Diffusive etchant supply to a via: margin comments on pressure saturation

THE RESULT

J = y D_K p / [k_B T L (1 + p/p*)], with p* = A/D_K

J is the NF₃ flux into the via (molecules per area and time), y the NF₃ mole fraction at the mouth, p the total pressure, L the depth and D_K the Knudsen diffusivity. The NF₃–N₂ diffusivity is D_m = A/p.

THE QUESTION

A via of diameter d = 20 µm and depth 200 µm faces nitrogen with y = 0.01 at 300 K. One condition is changed at a time:
(a) p is doubled at fixed y;
(b) nitrogen is added until p has doubled, at fixed NF₃ partial pressure;
(c) d is halved;
(d) T is raised to 400 K at fixed p and y;
(e) L is doubled.
Does J rise or fall, and by what factor, if the starting pressure is 100 Pa? And if it is 3000 Pa?

COMMENTS ON THE RESULT

[at "J"] Premises: steady state, uniform p and T, nitrogen without net flow, and leading order in y, so that NF₃ meets the wall and nitrogen but no other NF₃. The side walls consume nothing. A model sink at the bottom holds the NF₃ concentration at zero, and the mouth holds it at yp/(k_B T).

[at "1 + p/p*"] The wall and the nitrogen both take momentum from the NF₃. Adding the two drags gives the Bosanquet sum 1/D = 1/D_K + p/A, hence D = D_K/(1 + p/p*). Without a loss at the side walls J is the same at every depth, so the concentration falls linearly and J = D yp/(k_B T L). This is the result.

[at "p*"] Write s = p/p*. Since s = (p/A)/(1/D_K), it is the gas resistance divided by the wall resistance. The flux becomes

J = J_sat s/(1 + s), with J_sat = yA/(k_B T L).

At p = p* the flux is half of J_sat. Linear growth is the limit s → 0 and constancy the limit s → ∞; the passage between them is gradual. Nine tenths of J_sat requires s = 9.

[at "D_K"] For a long cylinder with diffuse reflection D_K = d v̄/3, where v̄ = √(8k_B T/(πm)). With m = 71.0 amu, D_K = 19.9 cm²/s. With an assumed A = 1.2 Pa m²/s at 300 K, the model gives p* = 602 Pa and J_sat = 1.45 × 10¹⁸ cm⁻² s⁻¹. The two starting pressures have s = 0.166 and s = 4.99: the wall resistance is the larger one at the first, the gas resistance at the second.

PREDICTION BY REASONING

(a) The NF₃ concentration at the mouth doubles, but so does the gas resistance. J rises by a factor between 1 and 2, and by more at the lower pressure.

(b) The NF₃ concentration stays and the gas resistance doubles. J falls, by more at the higher pressure. Saturation at fixed y thus becomes a loss at fixed NF₃ partial pressure.

(c) The wall resistance doubles. J falls, by more at the lower pressure.

(d) The concentration falls as 1/T, while D_K grows as √T. Where the wall dominates, J therefore follows 1/√T and falls. For a fixed collision cross-section the free path grows as T/p and the speed as √T, so A grows as T^(3/2). Where the gas dominates, J follows √T and rises. The sign depends on the pressure.

(e) Both resistances double with the path. J halves at either pressure, and p* does not move.

PREDICTION BY CALCULATION

Let s refer to the starting state and let t = T′/T be the temperature ratio. Inserting each change in the result gives J′/J:

(a) 2(1 + s)/(1 + 2s) = 1 + 1/(1 + 2s)
    100 Pa: 1.75; 3000 Pa: 1.09

(b) (1 + s)/(1 + 2s)
    100 Pa: 0.875; 3000 Pa: 0.546

(c) (1 + s)/(2 + s) = 1 − 1/(2 + s)
    100 Pa: 0.538; 3000 Pa: 0.857

(d) √t (1 + s)/(t + s)
    100 Pa: 0.898; 3000 Pa: 1.09

(e) 1/2 at both pressures

How does the starting pressure decide what each change does to the flux? The plot shows J′/J for the five changes, starting from d = 20 µm and T = 300 K with A = 1.2 Pa m²/s; in (d) the final temperature is 400 K. Only curve (d) crosses 1, between the two marked pressures, while (b) and (c) exchange places there: halving d costs more flux at the lower pressure, adding nitrogen at the higher.

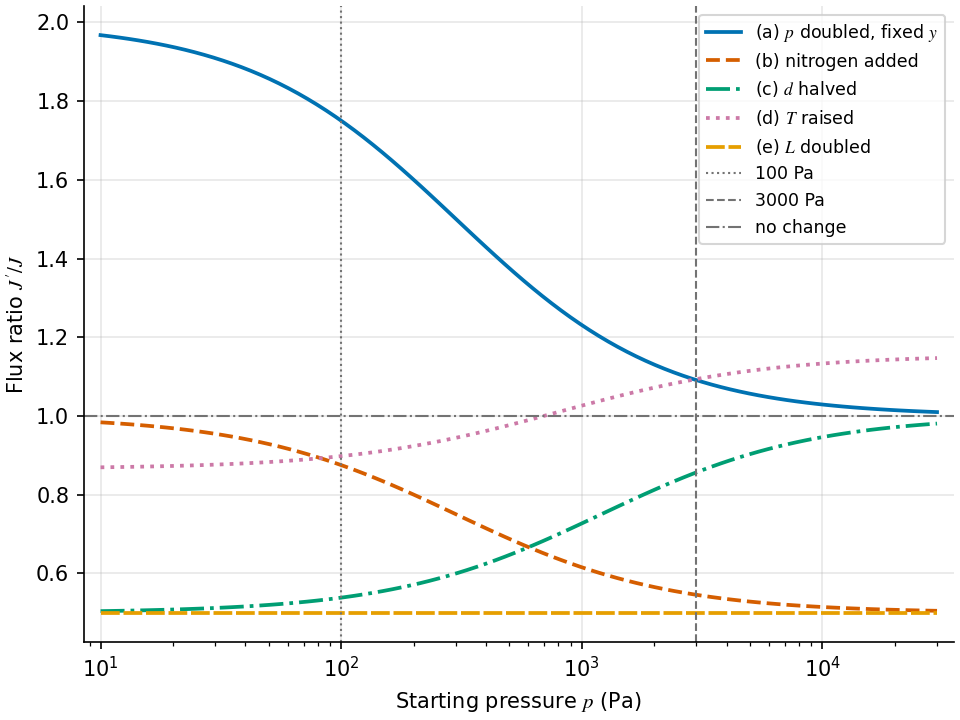

COMMENTS ON THE ANSWERS

[at (c)] J counts molecules per area. The supply to the whole via is πd²J/4, so halving d multiplies it by a further 1/4.

[at (d)] Because D_K ∝ √T and A ∝ T^(3/2), s ∝ 1/T at fixed p. Differentiation then gives

d ln J/d ln T = (s − 1)/[2(1 + s)].

The slope vanishes at p = p*: a small heating lowers the supply below p* and raises it above. For a finite step, J′ = J requires √t (1 + s) = t + s, hence s = √t. From 300 K to 400 K this neutral pressure is 695 Pa in the model. The first starting pressure lies below it and the second above, which accounts for the opposite signs in (d).